## Saturation current of a HEMT: limits and scaling

### Model and closed form

Consider an n-channel HEMT with gate capacitance per area $C_g$, gate width $W$, gate length $L$ and gate overdrive $V_{gt}=V_g-V_{th}>0$, where $V_g$ is measured from the external source terminal. A resistance $R_s$ lies between that terminal and the source end of the channel. The premises are:

- The gradual-channel approximation holds, with sheet charge $C_g(U-V)$, where $V$ is the channel potential relative to the source end and $U=V_{gt}-IR_s$ is the internal overdrive.
- The electron speed is $\mu E$ for fields $E<v_{sat}/\mu$ and $v_{sat}$ above.
- The current saturates when the field at the drain end reaches $v_{sat}/\mu$, and it keeps that value at higher drain bias.

Define
$$\beta=\frac{\mu C_gW}{L},\qquad V_L=\frac{v_{sat}L}{\mu},\qquad \beta V_L=C_gWv_{sat}.$$

Current continuity gives $I=\mu C_gW(U-V)\,dV/dx$. The field therefore rises as $V$ rises, and it is largest at the drain end. Let $V_D$ be the potential there at the onset of saturation. Integrating along the channel, and evaluating the current at the drain end, gives two equations:
$$I=\beta\left(UV_D-\tfrac12V_D^2\right),\qquad I=\beta V_L(U-V_D).$$

Since $UV_D-V_D^2/2=[U^2-(U-V_D)^2]/2$, eliminating $V_D$ yields
$$\left(1+\frac{I}{\beta V_L^2}\right)^2=1+\left(\frac{V_{gt}-IR_s}{V_L}\right)^2 .$$

This is a quadratic in $I$. The root with $I>0$ and $U>0$ is
$$I_{dsat}=\beta V_L^2\,\frac{\sqrt{1+2\beta R_sV_{gt}+(V_{gt}/V_L)^2}-1-\beta R_sV_{gt}}{1-\beta^2R_s^2V_L^2}.$$

Multiplying numerator and denominator by the conjugate sum removes the apparent singularity at $\beta R_sV_L=1$:
$$I_{dsat}=\frac{\beta V_{gt}^2}{1+\beta R_sV_{gt}+\sqrt{1+2\beta R_sV_{gt}+(V_{gt}/V_L)^2}}.$$

### Dimensional analysis

The two equations contain the device through $\beta$, $V_L$, $V_{gt}$ and $R_s$. Together with $I$ these are five quantities, whose units are built from the ampere and the volt. Three dimensionless groups remain:
$$i=\frac{I_{dsat}}{\beta V_L^2},\qquad g=\frac{V_{gt}}{V_L},\qquad r=\beta V_LR_s=C_gWv_{sat}R_s .$$

The product $s=gr=\beta R_sV_{gt}$ is also useful. In these variables
$$i=\frac{g^2}{1+s+\sqrt{1+2s+g^2}} .$$

Three scaling rules follow, with every unnamed parameter held fixed:

1. Multiplying $W$ by $\lambda$ and dividing $R_s$ by $\lambda$ multiplies the current by $\lambda$.
2. Mobility and gate length enter through the ratio $\mu/L$. A tenfold mobility is thus equivalent to a tenfold shorter gate.
3. Multiplying $L$ and $V_{gt}$ by $\lambda$ leaves $g$ and $r$ unchanged and multiplies the current by $\lambda$.

The group $r$ contains no mobility. Raising $\mu$ at fixed $R_s$ therefore moves the device along $g$ at constant $r$.

The denominator of $i$ shows which mechanism sets the current:

| Condition | Leading current | Mechanism |
|---|---|---|
| $g\ll1$ and $s\ll1$ | $\beta V_{gt}^2/2$ | square law |
| $g\gg1$ and $g\gg s$ | $C_gWv_{sat}V_{gt}$ | velocity saturation |
| $s\gg1$ and $s\gg g$ | $V_{gt}/R_s$ | source resistance |

### Gate overdrive

**Small overdrive.** For $g\to0$ at fixed $r$, the square root is $1+gr+(1-r^2)g^2/2+O(g^3)$. Inserting this in the denominator gives
$$I_{dsat}=\frac{\beta V_{gt}^2}{2}\left[1-rg+\frac{5r^2-1}{4}\,g^2+O(g^3)\right].$$

Source resistance enters at first order, through $rg=\beta R_sV_{gt}$. With $R_s=0$ the leading correction comes from velocity saturation and is $-V_{gt}^2/(4V_L^2)$.

**Large overdrive.** For $g\to\infty$ at fixed $r$, the square root is $g+r+(1-r^2)/(2g)+O(g^{-2})$. Hence
$$I_{dsat}=\frac{C_gWv_{sat}}{1+r}\,(V_{gt}-V_L)+\frac{\beta V_L^3}{2V_{gt}}+\dots$$

The current approaches a straight line in $V_{gt}$. Source resistance lowers its slope by the factor $1/(1+r)$, while its intercept $V_{gt}=V_L$ is independent of $R_s$.

The channel drop at onset explains the intercept. From $V_D=V_{gt}-IR_s-I/(\beta V_L)$ one finds $V_D=V_L[g-(1+r)i]$, which tends to $V_L$. This is the drop of a channel whose field is $v_{sat}/\mu$ along its whole length.

### Mobility and gate length

Since $g\propto\mu/L$ at fixed $r$, the same expansions describe these parameters.

For small $\mu/L$ the current is $\beta V_{gt}^2/2$, proportional to $\mu/L$, with the relative correction $-\beta R_sV_{gt}$.

For large $\mu/L$ it approaches the ceiling
$$I_{max}=\frac{C_gWv_{sat}V_{gt}}{1+C_gWv_{sat}R_s},$$
with the leading relative correction $-V_L/V_{gt}=-v_{sat}L/(\mu V_{gt})$. A tenfold mobility divides this leading shortfall by ten. It leaves the ceiling in place, provided $R_s$ does not change.

### Source resistance and gate capacitance

**Small resistance.** At $R_s=0$,
$$I_0=\beta V_L^2\left[\sqrt{1+g^2}-1\right],\qquad g_{m0}=\frac{dI_0}{dV_{gt}}=\frac{\beta V_{gt}}{\sqrt{1+g^2}} .$$

The resistance reduces the internal overdrive by $I_0R_s$ to first order. Therefore
$$I_{dsat}=I_0\,(1-g_{m0}R_s+\dots).$$

**Large resistance.** With $g$ fixed and $s\to\infty$, expansion in powers of $s^{-1/2}$ gives
$$I_{dsat}=\frac{V_{gt}}{R_s}\left[1-\sqrt{\frac2s}+\frac1s-\frac{1+g^2}{(2s)^{3/2}}+\dots\right].$$

The first correction is the internal overdrive that a square-law channel needs to carry the current $V_{gt}/R_s$. The saturation velocity first appears in the term of order $s^{-3/2}$, through $g^2$.

**Capacitance.** $V_L$ does not contain $C_g$, so $I_{dsat}R_s$ depends on $C_g$ and $R_s$ through their product. For small $C_g$ the current is $I_0(1-g_{m0}R_s)$, with $I_0$ and $g_{m0}$ both proportional to $C_g$. For large $C_g$ it tends to $V_{gt}/R_s$.

### Saturation velocity

Changing $v_{sat}$ alone varies $g$ at fixed $s$. Let $q=\sqrt{1+2s}$, so that $1+s+q=(1+q)^2/2$. For large $v_{sat}$,
$$I_{dsat}=\frac{2\beta V_{gt}^2}{(1+q)^2}\left[1-\frac{g^2}{q(1+q)^2}+\dots\right].$$

The leading factor is the square-law device with source resistance. For small $v_{sat}$,
$$I_{dsat}=C_gWv_{sat}V_{gt}\left[1-(1+s)\frac{V_L}{V_{gt}}+\dots\right].$$

### Crossovers

Define a crossover as the point where two leading expressions are equal. The last column gives the current there, divided by their common value.

| Pair of regimes | Remaining limit | Crossover | Current ratio |
|---|---|---|---|
| square law, velocity saturation | $R_s=0$ | $V_{gt}=2V_L$ | $(\sqrt5-1)/2$ |
| square law, source resistance | $V_L\to\infty$ | $\beta R_sV_{gt}=2$ | $(3-\sqrt5)/2$ |
| velocity saturation, source resistance | $V_{gt}/V_L\to\infty$ | $C_gWv_{sat}R_s=1$ | $1/2$ |

At finite $R_s$, equating the square law to the ceiling $I_{max}$ gives
$$V_{gt}^{\times}=\frac{2V_L}{1+r},\qquad \mu^{\times}=\frac{2v_{sat}L}{(1+r)V_{gt}},\qquad L^{\times}=\frac{(1+r)\mu V_{gt}}{2v_{sat}} .$$

### A model GaN HEMT cooled to 77 K

Take a model GaN HEMT with $W=$ 1 mm, $L=$ 1 µm and $V_{gt}=$ 4 V. Its assumed parameters are $C_g=$ 0.004 F/m², $v_{sat}=$ 1.5 × 10⁷ cm/s and, at 300 K, $\mu=$ 1500 cm²/(V s). The source resistance consists of an assumed contact part of 0.2 Ω and an assumed access part of 0.3 Ω at 300 K.

At 77 K the mobility is multiplied by 10, while $C_g$, $v_{sat}$, $V_{th}$ and the contact part are assumed unchanged. Two cases are compared. In case A the whole of $R_s$ is held fixed, which isolates the effect of the channel mobility. In case B the access region is ohmic, has a fixed sheet density and shares the mobility of the channel, so its resistance falls as $1/\mu$.

| Quantity | 300 K | 77 K, case A | 77 K, case B |
|---|---|---|---|
| $\mu$ in cm²/(V s) | 1500 | 1.50 × 10⁴ | 1.50 × 10⁴ |
| $R_s$ in Ω | 0.500 | 0.500 | 0.230 |
| $\beta$ in A/V² | 0.600 | 6.00 | 6.00 |
| $V_L$ in V | 1.00 | 0.100 | 0.100 |
| $g=V_{gt}/V_L$ | 4.00 | 40.0 | 40.0 |
| $r=C_gWv_{sat}R_s$ | 0.300 | 0.300 | 0.138 |
| $s=\beta R_sV_{gt}$ | 1.20 | 12.0 | 5.52 |
| $I_{max}$ in A | 1.85 | 1.85 | 2.11 |
| $I_{dsat}$ in A | 1.45 | 1.80 | 2.06 |

In case A the tenfold mobility raises the current by 23.9 percent. The crossover mobility is 577 cm²/(V s), below both mobilities in the table, so the model device lies on the velocity-saturated side at both temperatures. Cooling recovers 88.4 percent of the gap between the current at 300 K and the ceiling.

The large-overdrive expansion accounts for the cooled value. Its straight line gives 1.8000 A and the next term adds 0.750 mA, against 1.8007 A from the closed form. The square law without corrections would give 48.0 A.

The benefit of mobility depends on the overdrive. At $V_{gt}=$ 0.1 V, case A multiplies the current by 7.09, compared with 1.24 at 4 V. The crossover overdrive $V_{gt}^{\times}$ falls from 1.54 V to 0.154 V on cooling, because it is proportional to $V_L$. At the full overdrive, the crossover gate length $L^{\times}$ grows from 2.60 µm to 26.0 µm.

Case B adds 0.256 A to the current of case A, because the lower $R_s$ raises the ceiling itself. As $\mu\to\infty$ in case B, the access part vanishes and the contact part sets the ceiling, at 2.14 A. Further gains beyond that value at the same overdrive and width require a larger $C_gv_{sat}$ or a smaller contact resistance.

The plot below shows $I_{dsat}$ against the mobility relative to its value at 300 K, for both cases at $V_{gt}=$ 4 V, with $W$, $L$, $C_g$, $v_{sat}$ and the contact part held fixed. The curves meet at the 300 K mobility and then flatten towards different ceilings, 1.85 A in case A and 2.14 A in case B. At the 77 K mobility both are already close to these limits, so a further rise in mobility adds little current.

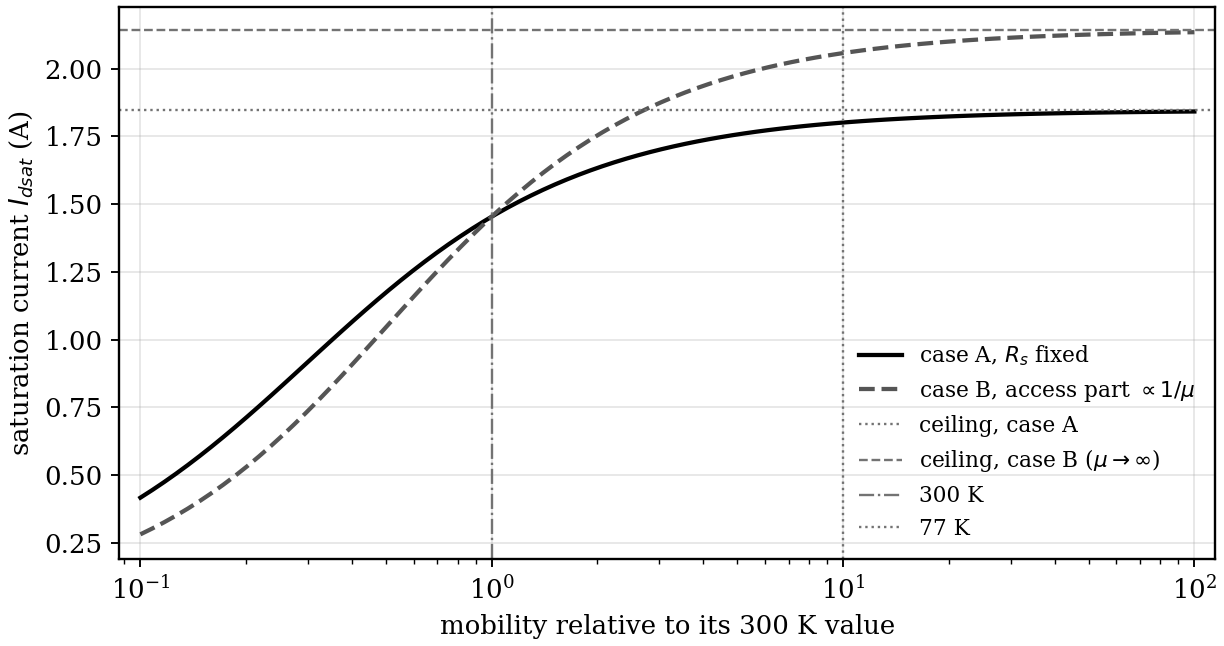

